\section*{Radiant heat per deposited atom from a sublimation source}

A hot solid that sublimates sends two things to a substrate: atoms, which build the film, and thermal radiation, which heats it. Let $J$ be the number of atoms arriving per unit area and time, and $q$ the radiant energy arriving per unit area and time. The goal is the quotient
\begin{equation}
r=\frac{q}{J},
\label{eq:def}
\end{equation}
the incident radiant energy per arriving atom, and the direction in which it changes when the source is made hotter.

At each stop marked \emph{Predict}, write down your own answer before you read on.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item The source surface is opaque and has one steady temperature $T$. No part of it sees another part. Its total hemispherical emissivity $\epsilon$ is the same at every point.
\item The vapour is monatomic, with atomic mass $m$, and behaves as an ideal gas. Its equilibrium pressure over the solid at temperature $T$ is $P(T)$.
\item A fraction $\alpha$ of the atoms that strike the source from its equilibrium vapour condenses. The rate at which the surface emits atoms depends on its own state and not on the presence of vapour in front of it.
\item Heat and atoms leave the same surface, and both leave it diffusely, in the sense defined in Section 2.
\item Atoms and radiation travel to the substrate in straight lines without loss. An obstacle in the way stops both completely.
\item The flux $q$ counts radiation that the source emits and that reaches the substrate directly. Radiation from other bodies and reflected radiation are not part of $q$. In the same way, $J$ counts atoms that come directly from the source.
\end{enumerate}

The symbol $k$ is Boltzmann's constant, $\sigma_{\mathrm{SB}}$ is the Stefan--Boltzmann constant, and $h_{\mathrm s}$ is the enthalpy of sublimation per atom.

\subsection*{2. What diffuse emission means}

Let $L_q$ be the radiant power emitted per unit solid angle and per unit area projected perpendicular to the direction of travel. Let $L_J$ be the same quantity for atoms, with the number of atoms per unit time in place of power. Emission is diffuse when $L_q$ and $L_J$ do not depend on direction.

A surface element $dA_{\mathrm s}$ seen at angle $\theta$ from its normal has the projected area $\cos\theta\,dA_{\mathrm s}$. The power that leaves it per unit of its own area is therefore an integral of $L_q\cos\theta$ over the hemisphere.

\paragraph{Predict.} The hemisphere has solid angle $2\pi$. Is the emitted power per unit area $2\pi L_q$, or less?

\paragraph{Answer.} It is less, because the factor $\cos\theta$ is below one away from the normal. With $d\Omega=2\pi\sin\theta\,d\theta$,
\begin{equation}
M_q=\int_0^{\pi/2}L_q\cos\theta\;2\pi\sin\theta\,d\theta=\pi L_q .
\label{eq:mq}
\end{equation}
The same integral for atoms gives
\begin{equation}
M_J=\pi L_J .
\label{eq:mj}
\end{equation}
Here $M_q$ is the power and $M_J$ the number of atoms per unit time that leave a unit area of the source.

\subsection*{3. From the source to the substrate}

Take a small substrate element $dA_{\mathrm t}$ at distance $r_{\mathrm{st}}$ from $dA_{\mathrm s}$. The line between them makes the angle $\theta_{\mathrm s}$ with the source normal and $\theta_{\mathrm t}$ with the substrate normal. Seen from the source, the substrate element fills the solid angle $\cos\theta_{\mathrm t}\,dA_{\mathrm t}/r_{\mathrm{st}}^2$. The power passing from one element to the other is
\begin{equation}
d^2\Phi_q=L_q\,\cos\theta_{\mathrm s}\,dA_{\mathrm s}\,
\frac{\cos\theta_{\mathrm t}\,dA_{\mathrm t}}{r_{\mathrm{st}}^2}.
\label{eq:pair}
\end{equation}
Divide by $dA_{\mathrm t}$ and integrate over the part of the source that the substrate element sees. Since $L_q$ is the same at every point and in every direction, it comes out of the integral:
\begin{equation}
q=L_q\,G,\qquad
G=\int_{\mathrm{visible}}\frac{\cos\theta_{\mathrm s}\cos\theta_{\mathrm t}}{r_{\mathrm{st}}^2}\,dA_{\mathrm s}.
\label{eq:q}
\end{equation}

\paragraph{Predict.} Which factor in equation (\ref{eq:q}) changes when you write the corresponding expression for atoms?

\paragraph{Answer.} The factor $L_q$ becomes $L_J$. The geometric factor $G$ stays, because atoms and radiation start from the same surface, follow the same straight lines and are stopped by the same obstacles:
\begin{equation}
J=L_J\,G .
\label{eq:J}
\end{equation}
For a substrate element that sees some of the source, $G>0$. Division, followed by equations (\ref{eq:mq}) and (\ref{eq:mj}), gives
\begin{equation}
\frac{q}{J}=\frac{L_q}{L_J}=\frac{M_q}{M_J}.
\label{eq:ratio}
\end{equation}
Source area, distance, tilt and partial shadowing enter through $G$, and $G$ has cancelled. What remains is a property of the emitting surface.

It is useful to write $F=G/\pi$ for the view factor from the substrate element to the source. Then $q=FM_q$ and $J=FM_J$. For a flat disc of radius $R$ facing a parallel substrate element on its axis at distance $d$, both cosines equal $d/\sqrt{\rho^2+d^2}$ at radius $\rho$ on the disc, so
\begin{equation}
F=\frac1\pi\int_0^R\frac{d^2}{(\rho^2+d^2)^2}\,2\pi\rho\,d\rho=\frac{R^2}{R^2+d^2}.
\label{eq:disc}
\end{equation}
This factor sets the size of each flux and drops out of their quotient.

\paragraph{Predict.} Suppose that the atoms left in a narrower lobe than the radiation. Would the cancellation survive?

\paragraph{Answer.} No. Let the radiation stay diffuse, and let the atoms leave a unit area with the number per unit solid angle $C\cos^n\theta$, where $n>1$. Integration over the hemisphere gives $M_J=2\pi C/(n+1)$, so $C=(n+1)M_J/(2\pi)$. For a source so small that one angle $\theta$ describes it, the radiation per unit solid angle is $(M_q/\pi)\cos\theta$, and
\begin{equation}
\frac{q}{J}=\frac{M_q}{M_J}\,\frac{2}{(n+1)\cos^{n-1}\theta}.
\label{eq:lobe}
\end{equation}
The quotient now depends on where the substrate stands. Setting $n=1$ restores equation (\ref{eq:ratio}), which shows what the premise of diffuse emission contributes.

\subsection*{4. The two emission rates}

The radiant part follows from the Stefan--Boltzmann law and the definition of the emissivity:
\begin{equation}
M_q=\epsilon\,\sigma_{\mathrm{SB}}T^4 .
\label{eq:sb}
\end{equation}

For the atomic part, first place the solid in equilibrium with its vapour. Let $N$ be the number of vapour atoms per unit volume and $v$ the velocity component towards the surface. The Maxwell distribution gives the number of impacts per unit area and time:
\begin{equation}
Z=N\int_0^\infty v\,\sqrt{\frac{m}{2\pi kT}}\;e^{-mv^2/(2kT)}\,dv
=N\sqrt{\frac{kT}{2\pi m}} .
\label{eq:impact}
\end{equation}
The ideal-gas law $N=P/(kT)$ turns this into
\begin{equation}
Z=\frac{P}{\sqrt{2\pi mkT}} .
\label{eq:Z}
\end{equation}

\paragraph{Predict.} The vapour is now pumped away. How can a rate of impacts from a vapour that is no longer there tell you how fast atoms leave?

\paragraph{Answer.} In equilibrium, atoms condense at the rate $\alpha Z$, and the same number must sublimate, since the amount of solid is steady. By premise 3 the surface goes on emitting at this rate when the vapour is removed. Hence
\begin{equation}
M_J=\frac{\alpha P(T)}{\sqrt{2\pi mkT}} .
\label{eq:hk}
\end{equation}
The pressure in this formula is the equilibrium pressure at the temperature of the source, not the pressure in the chamber.

\subsection*{5. The result}

Insert equations (\ref{eq:sb}) and (\ref{eq:hk}) into equation (\ref{eq:ratio}):
\begin{equation}
r=\frac{q}{J}=\frac{\epsilon\,\sigma_{\mathrm{SB}}T^4\,\sqrt{2\pi mkT}}{\alpha\,P(T)} .
\label{eq:main}
\end{equation}
As a check of units, power per area divided by atoms per area and time is energy per atom.

Equation (\ref{eq:main}) counts incident energy and arriving atoms. If a fraction $s$ of the arriving atoms stays on the substrate, and a fraction $a$ of the incident source radiation is absorbed, then
\begin{equation}
\frac{\mbox{incident energy}}{\mbox{deposited atom}}=\frac{r}{s},\qquad
\frac{\mbox{absorbed energy}}{\mbox{deposited atom}}=\frac{a\,r}{s}.
\label{eq:deposit}
\end{equation}
For $s=1$ the energy per arriving atom is also the incident energy per deposited atom.

\subsection*{6. Does a hotter source mean more heat per atom?}

\paragraph{Predict.} The numerator of equation (\ref{eq:main}) grows as $T^{9/2}$. Does $r$ grow with temperature?

\paragraph{Answer.} That depends on how fast $P(T)$ grows. Let $\epsilon$ and $\alpha$ be constant over the temperature interval considered. Take the logarithm of equation (\ref{eq:main}) and differentiate:
\begin{equation}
\frac{d\ln r}{d\ln T}=4+\frac12-\frac{d\ln P}{d\ln T}.
\label{eq:slope1}
\end{equation}
The Clapeyron equation states $dP/dT=h_{\mathrm s}/(T\,\Delta v)$, where $\Delta v$ is the gain in volume per atom on sublimation. Neglect the volume per atom in the solid against that in the ideal vapour, so that $\Delta v=kT/P$. Then
\begin{equation}
\frac{dP}{dT}=\frac{h_{\mathrm s}P}{kT^2},\qquad
\frac{d\ln P}{d\ln T}=\frac{h_{\mathrm s}}{kT},
\label{eq:cc}
\end{equation}
and therefore
\begin{equation}
\frac{d\ln r}{d\ln T}=\frac92-\frac{h_{\mathrm s}}{kT}.
\label{eq:slope}
\end{equation}
The radiant energy per atom falls with rising temperature as long as
\begin{equation}
\frac{h_{\mathrm s}}{kT}>\frac92 .
\label{eq:criterion}
\end{equation}

If $h_{\mathrm s}$ is constant, the right-hand side of equation (\ref{eq:slope}) increases with $T$ and changes sign once, at $T_*=2h_{\mathrm s}/(9k)$. Within these premises $r$ has a single minimum there. Integrating equation (\ref{eq:cc}) between $T_1$ and $T_2$ gives
\begin{equation}
\frac{P(T_2)}{P(T_1)}=\exp\left[\frac{h_{\mathrm s}}{k}\left(\frac1{T_1}-\frac1{T_2}\right)\right],
\label{eq:pratio}
\end{equation}
and equation (\ref{eq:main}) then yields
\begin{equation}
\frac{r(T_2)}{r(T_1)}=\left(\frac{T_2}{T_1}\right)^{9/2}
\exp\left[-\frac{h_{\mathrm s}}{k}\left(\frac1{T_1}-\frac1{T_2}\right)\right].
\label{eq:rratio}
\end{equation}

\paragraph{Predict.} You heat the source and move nothing. When the criterion (\ref{eq:criterion}) holds, does the substrate receive less radiant power?

\paragraph{Answer.} No. At fixed geometry $q=FM_q$ grows as $T^4$. The atomic flux grows with the logarithmic slope $h_{\mathrm s}/(kT)-1/2$, and the criterion says that this slope exceeds 4. Both fluxes rise, and the atoms rise faster. To turn this into a smaller heat load, hold $J$ fixed by reducing $F$, with a smaller or more distant source. Then $q=rJ$ falls in proportion to $r$.

\subsection*{7. Numerical illustration: a sublimating chromium rod}

Consider a model rod of chromium atoms, of mass 51.996 amu. Its flat end face has radius 5 mm and faces the substrate on its axis at a distance of 200 mm. An opaque sheath hides the sides of the rod. The end face is first held at $T_1=$ 1500 K.

The material parameters are assumed: emissivity $\epsilon=$ 0.3, condensation fraction $\alpha=$ 1, equilibrium pressure $P(T_1)=$ 0.05 Pa and sublimation enthalpy $h_{\mathrm s}=$ 4 eV per atom. The first two and $h_{\mathrm s}$ are taken as constant. Every arriving atom is assumed to stick, so $s=1$. The results below belong to this model.

Equations (\ref{eq:sb}) and (\ref{eq:hk}) give a radiant emission of 8.61 W/cm$^2$ and an atomic emission of 472 atoms per nm$^2$ and second. Their quotient is
\begin{equation}
r(T_1)=1.14\ \mathrm{keV\ per\ atom}.
\label{eq:num1}
\end{equation}
This is 285 times the assumed sublimation enthalpy per atom.

With the view factor of equation (\ref{eq:disc}), the centre of the substrate receives $J=$ 0.295 atoms per nm$^2$ and second, together with $q=$ 53.8 W/m$^2$ of radiation.

\paragraph{Predict.} The end face is now held at $T_2=$ 1600 K, and $J$ is to stay the same. Must the emitting face be larger or smaller, and does $q$ rise or fall?

\paragraph{Answer.} The ratio $h_{\mathrm s}/(kT)$ is 30.9 at $T_1$ and 29.0 at $T_2$. Both values exceed $9/2$, and the ratio decreases steadily between them, so $r$ falls over the whole interval. Equation (\ref{eq:pratio}) gives $P(T_2)=$ 0.346 Pa, and equation (\ref{eq:main}) gives
\begin{equation}
r(T_2)=0.220\ \mathrm{keV\ per\ atom}.
\label{eq:num2}
\end{equation}
The atomic emission has grown by the factor 6.70, so the view factor must shrink by the same factor. Solving equation (\ref{eq:disc}) for the radius, $R=d\sqrt{F/(1-F)}$, gives a face of radius 1.93 mm at the unchanged distance. The centre of the substrate then receives the same atomic flux with $q=$ 10.4 W/m$^2$ of radiation, which is 0.193 times the earlier value. The hotter, smaller face delivers the same atomic flux to the centre of the substrate with less radiant heat.

The atomic emission $M_J$ climbs much more steeply than the radiant emission $M_q$, and their quotient $r=M_q/M_J$ falls over the whole plotted range. Each quantity is plotted against the source temperature $T$ and divided by its own value at $T_1=$ 1500 K, with $\epsilon=$ 0.3, $\alpha=$ 1 and $h_{\mathrm s}=$ 4 eV per atom held fixed.

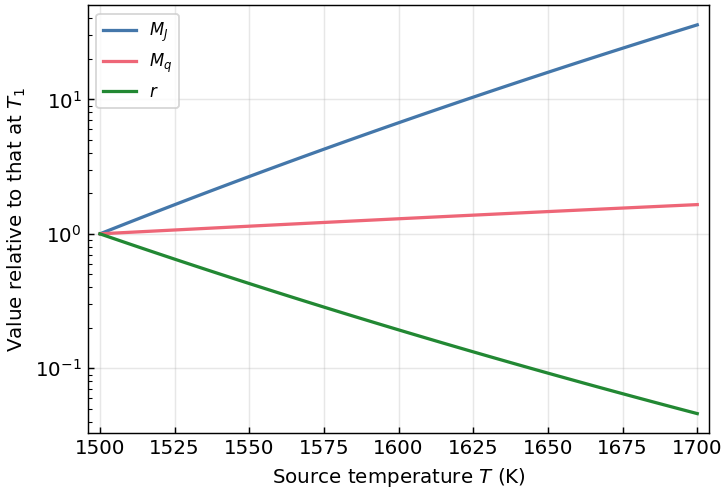

